# Counting band exchanges

A lattice model of independent electrons has two spin-degenerate orbitals per site, with time-reversal and inversion symmetry. At momenta whose components are all 0 or π, the opposite-parity version has its upper orbital at $M=m+bq$ and its lower one at $-M$; $q$ counts the components equal to π. Each exchange of an occupied and an empty pair of opposite parity flips the $\mathbb{Z}_2$ index $\nu$ (in 3D, the strong index). At $m=1$ eV, $\nu=0$.

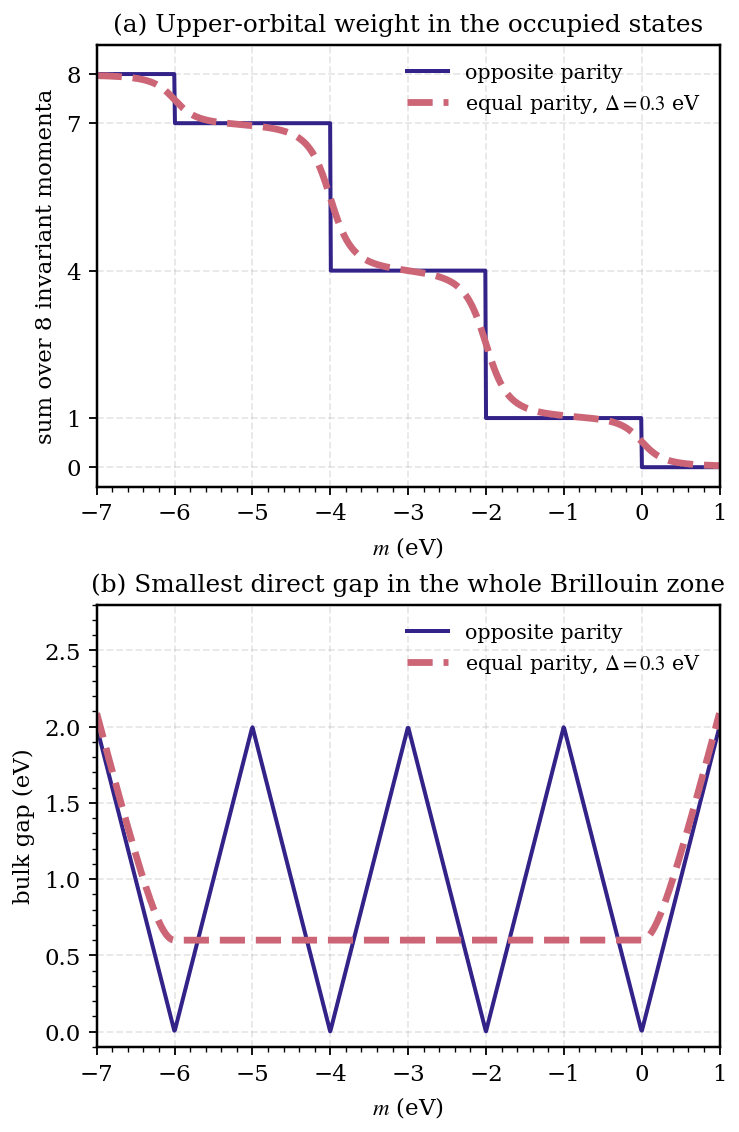

**Questions**

1. Find $b$, and follow $\nu$ along the solid curve from right to left.
2. Put the opposite-parity model on a square lattice with the same $b$. Where does its gap close, and what does $\nu$ do there?

**Solution**

1. A group with given $q$ is exchanged at $m=-bq$, so the spacing of the solid steps in (a), or of the zeros in (b), is $b=2$ eV. Every solid step has an odd height, so each flips the index: $\nu=0,1,0,1,0$.

2. Four momenta remain: one with $q=0$, two with $q=1$, one with $q=2$. The gap closes at $m=0,-2,-4$ eV, with steps of 1, 2, 1. Hence $\nu=0,1,1,0$: at $-2$ eV two flips cancel, and the gap closes between two phases with the same index.